Spintronic terahertz emitter: field amplitude and optimum thickness

A pump pulse heats a W/CoFeB/Pt stack on glass. Spin current leaves the CoFeB on both sides, and the inverse spin Hall effect turns it into an in-plane charge current, which radiates. This page derives the field at the stack and the heavy-metal thickness that maximises it.

1. Conventions and premises

The stack fills 0 < z < d in the order W, CoFeB, Pt. Glass of refractive index n₁ fills z < 0 and air of index n₂ fills z > d. Amplitudes vary as exp(−iωt), and Z₀ = μ₀c. The magnetisation direction m lies in the plane, and x is the unit vector z × m.

(a) All fields depend on z alone. The layers have permeability μ₀ and real conductivity σ(z), and the displacement current inside them is left out. The indices n₁ and n₂ are real. None of these parameters depends on ω.
(b) Spin current is expressed in charge-current units. Its flow direction f and spin direction s = m give the charge current density j = θ j_s f × s, where θ is the spin Hall angle.
(c) Spin transport in W and Pt is diffusive and quasi-static, with no spin flow through the outer surfaces. Spin current driven by the radiated field and charge current generated inside the CoFeB are left out.
(d) A fixed fraction A of the incident fluence F is absorbed, spread uniformly over the thickness d. The spin current density entering each heavy metal is proportional to the absorbed energy density: j_s0 = ηAF/d.
(e) The model has θ_Pt > 0 > θ_W.

2. Sheet current

Let ζ be the distance from the CoFeB interface into a heavy metal of thickness d_N. With spin density S (in charge units), diffusion constant D and spin lifetime τ,

j_s = −D dS/dζ,  dj_s/dζ = −S/τ.

Differentiating the second equation and inserting the first gives

d²j_s/dζ² = j_s/λ²,  λ = √(Dτ).

The conditions j_s(0) = j_s0 and j_s(d_N) = 0 select

j_s(ζ) = j_s0 sinh[(d_N − ζ)/λ] / sinh(d_N/λ).

Integration over the layer gives

∫ j_s dζ = j_s0 λ [cosh(d_N/λ) − 1]/sinh(d_N/λ) = j_s0 λ tanh(d_N/2λ).

The flow direction is +z in Pt and −z in W. By premise (b), the total sheet current along z × m is therefore

K = j_s0 [θ_Pt λ_Pt tanh(d_Pt/2λ_Pt) − θ_W λ_W tanh(d_W/2λ_W)].

Because the two spin Hall angles have opposite signs, the two contributions add. Reversing m reverses the current.

3. Radiated field

Write the electric field as E(z) along x and the magnetic field as H(z) along y = z × x. Maxwell's equations inside the stack are

dE/dz = iωμ₀H,  −dH/dz = σE + j.

Outside there are only outgoing waves, for which the first equation gives

H(0) = −n₁E(0)/Z₀,  H(d) = n₂E(d)/Z₀.

Integrating the second equation over the stack yields

−[n₁E(0) + n₂E(d)]/Z₀ = ∫ σE dz + K.  (1)

Next, bound the variation of E. Let E_m be the largest |E| in the stack and G = ∫ σ dz its sheet conductance. Equation (1) gives

|K| ≤ E_m(n₁ + n₂ + Z₀G)/Z₀.

The current j has one sign throughout the stack, so integrating from 0 to z gives

|H(z)| ≤ n₁E_m/Z₀ + GE_m + |K| ≤ E_m(2n₁ + n₂ + 2Z₀G)/Z₀.

Inserting this in dE/dz = iωμ₀H shows that E differs between any two points of the stack by at most κE_m, where

κ = (ωd/c)(2n₁ + n₂ + 2Z₀G) = (2n₁ + n₂)ωd/c + 4d²/δ².

Here δ = √[2d/(μ₀ωG)] is the skin depth for the mean conductivity G/d. A stack thin against both the wavelength and the skin depth has κ ≪ 1. One value E then replaces E(z) in (1):

E = −Z₀K/(n₁ + n₂ + Z₀G),  |E| = Z₀|K|/(n₁ + n₂ + Z₀G).  (2)

The minus sign means that the field opposes the current that drives it. The factor Z = Z₀/(n₁ + n₂ + Z₀G) does not depend on ω, so E(t) = −Z K(t) holds in time as well, provided that κ ≪ 1 over the spectrum of K. Peak values therefore obey (2).

4. Optimum thickness

Keep the CoFeB thickness d_F fixed. Give W and Pt the same thickness t and the same λ, and let Σ = σ_W + σ_Pt. Then

d = d_F + 2t,  G = σ_F d_F + Σt.

Inserting K and premise (d) in (2) gives

|E| = Z₀ηAFλ(θ_Pt − θ_W) tanh(t/2λ) / {(d_F + 2t)[n₁ + n₂ + Z₀(σ_F d_F + Σt)]}.  (3)

Define two lengths:

t₁ = d_F/2,  t₂ = (n₁ + n₂ + Z₀σ_F d_F)/(Z₀Σ).

Apart from constant factors, |E| is tanh(t/2λ)/[(t + t₁)(t + t₂)]. Its logarithmic derivative is

d ln|E|/dt = 1/[λ sinh(t/λ)] − 1/(t + t₁) − 1/(t + t₂).

The first term is the gain in converted spin current, the second is the loss by pump dilution, and the third is the loss by shunting. Setting the sum to zero and multiplying by t, with u = t/λ, gives

u/sinh u = t/(t + t₁) + t/(t + t₂).  (4)

The series sinh u/u = 1 + u²/6 + … has positive coefficients, so the left side falls steadily from 1 to 0. The right side rises steadily from 0 to 2. They cross once. The derivative is positive before the crossing and negative after it, so the crossing t* is the single maximum.

Three consequences follow.

• Removing either loss term lowers the right side of (4) and moves the optimum to a thicker layer. Each loss alone still produces a maximum.
• If d_F → 0, then t₁ → 0 and the right side exceeds 1 for every t > 0. The maximum at finite t disappears, and the field falls with t throughout. With pump dilution present, the fixed CoFeB thickness is thus needed for the optimum.
• Since sinh u > u, the optimum obeys 1/t* > 1/(t* + t₁) + 1/(t* + t₂). Clearing denominators gives t*² < t₁t₂, so

t* < √(t₁t₂),  d* < d_F + 2√(t₁t₂).

5. Numerical illustration: W/CoFeB/Pt on glass

All layer and optical parameters here are assumed values of a model stack:

• thickness and spin diffusion length: d_F = 2 nm, λ = 1 nm
• conductivities: σ_W = 0.8 S/µm, σ_F = 0.7 S/µm, σ_Pt = 3 S/µm
• spin Hall angles: θ_Pt = 0.1, θ_W = −0.1
• indices: n₁ = 2 for glass, n₂ = 1 for air
• absorbed fraction A = 0.5, and η = 10⁴ A·m/J for the peak spin current density

The incident fluence is F = 1 J/m², and the spectrum of K is taken to lie below 3 THz.

The two lengths are t₁ = 1.00 nm and t₂ = 2.46 nm, which give the bound t* < 1.57 nm. Solving (4) gives

t* = 1.09 nm,  d* = d_F + 2t* = 4.17 nm.

With shunting by the heavy metals removed, the optimum t would be 1.73 nm. With pump dilution removed instead, it would be 2.26 nm. Both exceed t*, as derived above.

At the optimum:

• peak spin current density: j_s0 = 1.20 × 10¹² A/m²
• peak sheet current: |K| = 119 A/m
• conversion factor: Z = 74.1 Ω
• peak field at the stack: |E| = Z|K| = 8.80 kV/m

For comparison, equation (3) gives 7.25 kV/m at t = 0.5 nm and 5.45 kV/m at t = 3 nm. Both are below the value at t*.

Peak field |E| at the stack is plotted against the thickness t of each heavy metal, from (3) and with either heavy-metal shunting (Σ = 0) or pump dilution (d = d_F in j_s0) removed. The CoFeB thickness d_F = 2 nm, λ = 1 nm, F = 1 J/m² and the other parameters listed above are held fixed. The curve with both losses peaks at t*, and removing either loss raises the field and moves the maximum to a thicker layer.

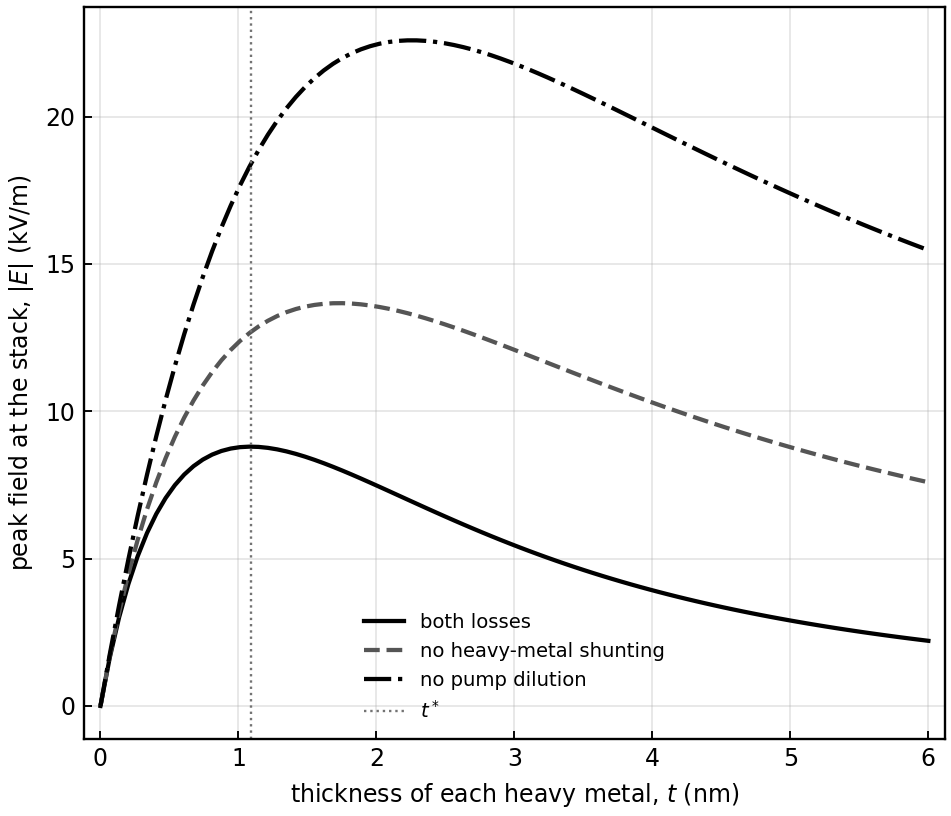

At 3 THz the uniformity bound is κ = 0.0024, so the thin-stack premise holds for this model. Its field is largest at a total metal thickness of 4.2 nm.